# Which close-packed stacking wins? Moments of the d band for Ru, Rh and Pd

**The question.** A flat model d band stands for fcc, and a slightly reshaped one stands for hcp. What happens to the hcp–fcc energy difference when

1. the filling moves from Ru to Rh to Pd,
2. Ru loses a fraction of a d electron,
3. the fourth moments are made equal,
4. both bands widen together,
5. the hcp band alone widens?

Each answer comes first from reasoning, then from a calculation. Write down a sign before reading past each stop.

## The tool

Let $D(E)$ be the density of d states per atom, both spins included, and let $\Delta(E)=D_{\rm hcp}-D_{\rm fcc}$. Energies are measured from the common band centre. Write $M_k=\int E^k\Delta\,dE$. Suppose $M_0,\dots,M_{n-1}$ vanish and $M_n$ does not, with $n\ge 2$.

Switch on $\Delta$ at fixed Fermi energy $E_F$. The energy changes by $\int^{E_F}E\,\Delta\,dE$ and the electron count by $\int^{E_F}\Delta\,dE$. Restoring the count exchanges electrons at $E_F$, so to first order in $\Delta$, at fixed filling,

$$Q(E_F)=U_{\rm hcp}-U_{\rm fcc}=\int^{E_F}(E-E_F)\,\Delta(E)\,dE .$$

Negative $Q$ favours hcp. Here $U$ is the band energy, the sum of the occupied level energies.

**Stop.** What is $Q''$, and what does it say about the moments of $Q$?

Differentiating twice gives $Q''=-\Delta$. Since $M_0=M_1=0$, both $Q$ and $Q'$ vanish at the two ends of the band. Two integrations by parts then give

$$\int E^kQ\,dE=-\frac{M_{k+2}}{(k+1)(k+2)} .$$

The right side is zero for $k=0,\dots,n-3$. Suppose $Q$ changed sign at fewer than $n-2$ energies $e_i$. Then $\prod_i(E-e_i)\,Q$ would keep one sign, yet its integral would vanish, which is a contradiction. Hence **$Q$ changes sign at least $n-2$ times**. As $E_F$ rises with filling, the same count holds along the filling axis.

If there are exactly $n-2$ changes, the same product integrates to $-M_n/[n(n-1)]$. Above the last crossing the product $\prod_i(E-e_i)$ is positive, so there $Q$ has the sign of $-M_n$. This is the **top rule**: between the last crossing and the full band, the structure with the larger $n$-th moment wins. Going down in filling, the winner alternates at each crossing.

## The shape parameter

For moments $\mu_k$ about the centre of a density normalised to one, define

$$s=\frac{\mu_4}{\mu_2^2}-\frac{\mu_3^2}{\mu_2^3}-1 .$$

With $z=E/\sqrt{\mu_2}$ and $\gamma=\mu_3/\mu_2^{3/2}$, expanding the square shows that $s=\langle(z^2-\gamma z-1)^2\rangle$. Thus $s\ge 0$, and $s=0$ means that all weight sits at two energies. A smaller $s$ marks a density closer to this two-level limit.

**Stop.** Two structures share $\mu_2$ and $\mu_3$ but differ in $\mu_4$, and $Q$ has two crossings. Which one wins between them?

The larger $\mu_4$ wins above the upper crossing, so the smaller $\mu_4$, and with it the smaller $s$, wins between the crossings. If half filling lies there, the smaller $s$ wins near half filling.

## Why start at the fourth moment?

Take ideal stackings with equal site energies and two-centre hopping between nearest neighbours of equal separation. Each atom has 12 neighbours in either stacking, so $\mu_2$ agrees.

For $\mu_3$, count triangles. Two neighbours in one layer share two atoms in that layer, one above and one below. Two neighbours in adjacent layers share two atoms in each of these layers. Every bond therefore has four common neighbours, whatever the stacking. The trace over the five d orbitals around an equilateral triangle does not depend on its orientation, so $\mu_3$ agrees too. Under these premises $n\ge 4$.

## The model

Let the band have width $W$, and put $x=2E_F/W$. The fcc density is flat, $D=10/W$, so a filling of $N$ electrons gives $x=N/5-1$. The hcp density is

$$D_{\rm hcp}(E)=\frac{10}{W}\left[1+a\,P_4(2E/W)\right],$$

where $P_4$ is the Legendre polynomial. It is orthogonal to all lower powers, so $n=4$. Integration gives

$$Q=\frac{5}{96}\,aW\,(1-x^2)^2(1-7x^2),\qquad s_{\rm hcp}=\frac45+\frac{8a}{35},\qquad s_{\rm fcc}=\frac45 .$$

The assumed parameters are $W$ = 6 eV, $a$ = −0.05, and d counts of 7, 8 and 9 for model Ru, Rh and Pd. All three share one $W$ and one $a$, so that filling is the one thing that varies. The results belong to this model. Its hcp band has $s$ = 0.789, below the fcc value, so hcp wins at half filling, by 15.6 meV per atom.

## Change 1: from Ru to Rh to Pd

**Predict.** The crossings lie at $x=\pm1/\sqrt7$, which is $N$ = 3.11 and 6.89. Who wins in each metal, and where is the margin smallest?

*Reasoning.* All three fillings lie above the upper crossing. The fcc band has the larger fourth moment, so the top rule gives fcc three times. Ru sits next to the crossing, so its margin should be small. Since $Q$ also returns to zero at the full band, the margin must peak somewhere in between.

*Calculation.* The last column solves the fixed-count problem without expanding in $a$.

| Model metal | $N$ | $Q$, first order (meV/atom) | Full difference (meV/atom) |
|---|---|---|---|
| Ru | 7 | 1.32 | 1.44 |
| Rh | 8 | 9.73 | 9.74 |
| Pd | 9 | 7.05 | 7.10 |

Setting $dQ/dx=0$ above the crossing gives $x^2=3/7$, or $N$ = 8.27. The peak lies between Rh and Pd.

## Change 2: take a little charge from Ru

Lower the d count of model Ru by 0.2 per atom and keep both densities rigid.

**Predict.** Does the fcc margin shrink, or does the winner change?

*Reasoning.* Ru lies 0.11 electrons above the crossing. The change is larger than that, so the filling enters the middle region, where the smaller $s$ wins. The answer should switch to hcp.

*Calculation.* At $N$ = 6.8 the first-order difference is −1.10 meV per atom, and the full one is −0.973 meV. Both are negative: hcp wins.

## Change 3: make the fourth moments equal

Replace $aP_4$ by $bP_5$, with an assumed $b$ = −0.05. Now the fifth moment is the first to differ, and it is smaller for hcp.

**Predict.** How many crossings are there at least? Can $s$ name the winner?

*Reasoning.* There are at least three crossings. The parameter $s$ contains moments up to the fourth, so it is equal for both structures and cannot decide. The top rule still works: fcc has the larger fifth moment and wins nearest the full band. Below the last crossing hcp takes over. What remains is to locate that crossing.

*Calculation.* The integral for $Q$ now gives

$$Q=\frac{5}{32}\,bW\,x(1-x^2)^2(1-3x^2),$$

with crossings at $x=0$ and $x=\pm1/\sqrt3$. The last one is at $N$ = 7.89, between Ru and Rh.

| Model metal | $Q$ with $n=4$ (meV/atom) | $Q$ with $n=5$ (meV/atom) | Winner with $n=5$ |
|---|---|---|---|
| Ru | 1.32 | −6.88 | hcp |
| Rh | 9.73 | 0.922 | fcc |
| Pd | 7.05 | 4.47 | fcc |

Ru changes sides while Rh and Pd stay fcc. At half filling the first-order difference vanishes.

Which stacking wins at each filling when the fourth moment is the first to differ, and which when it is the fifth? The first-order $Q$ is plotted against $N$ for both cases, with $W$ = 6 eV and $a=b$ = −0.05 held fixed; negative values favour hcp. Inside the band the $n=4$ curve crosses zero twice and the $n=5$ curve three times, and at the filling of Ru the two curves lie on opposite sides of zero.

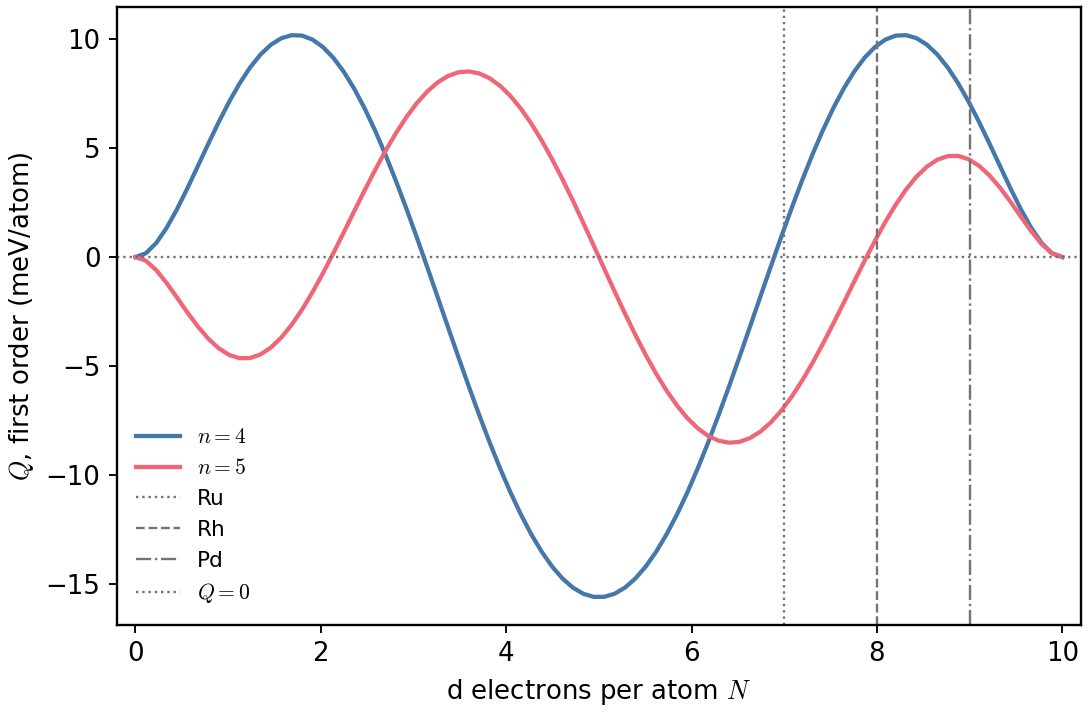

## Change 4: widen both bands

Return to $n=4$ and model Rh. Increase $W$ by 10% for both structures at fixed $N$ and $a$.

**Predict.** Do the crossings move?

*Reasoning.* The crossings depend on $x$, which $N$ fixes, and $s$ is dimensionless. Neither changes. Since $W$ is the one energy scale, $Q$ grows in proportion to it.

*Calculation.* The fcc margin rises from 9.73 to 10.7 meV per atom. The winner stays the same.

## Change 5: widen the hcp band alone

Restore $W$, then stretch the hcp band of model Rh by a fraction $\delta$ about its centre, with $\delta$ = 1%.

**Predict.** The value of $s_{\rm hcp}$ has not changed. Has the energy difference?

*Reasoning.* Now $\mu_2$ differs, so $n=2$ and the theorem no longer demands any sign change. The comparison by $s$ assumed equal $\mu_2$ and has lost its premise. Measured from the band centre, the occupied energies of a partly filled band sum to a negative value. The stretch multiplies this sum by $1+\delta$ at fixed filling, so it favours hcp.

*Calculation.* The flat band has the energy $U=-\tfrac54W(1-x^2)$. To first order in both $a$ and $\delta$,

$$U_{\rm hcp}-U_{\rm fcc}=\frac{5}{96}aW(1-x^2)^2(1-7x^2)-\frac54W\delta\,(1-x^2).$$

For Rh the second term is −48.0 meV per atom, and the sum is −38.3 meV. The band energy now favours hcp. The two terms cancel at

$$\delta^*=\frac{a}{24}(1-x^2)(1-7x^2),$$

which is 0.203% for model Rh and does not depend on $W$.

## The order of questions

1. Which moment differs first? If it is $\mu_2$, calculate the width term first.
2. If it is $\mu_4$, locate the crossings, and if there are exactly two, compare $s$ and place the filling relative to them.
3. If it is a higher moment, $s$ is silent. Locate the crossings, and if there are exactly $n-2$, apply the top rule from the full band downward.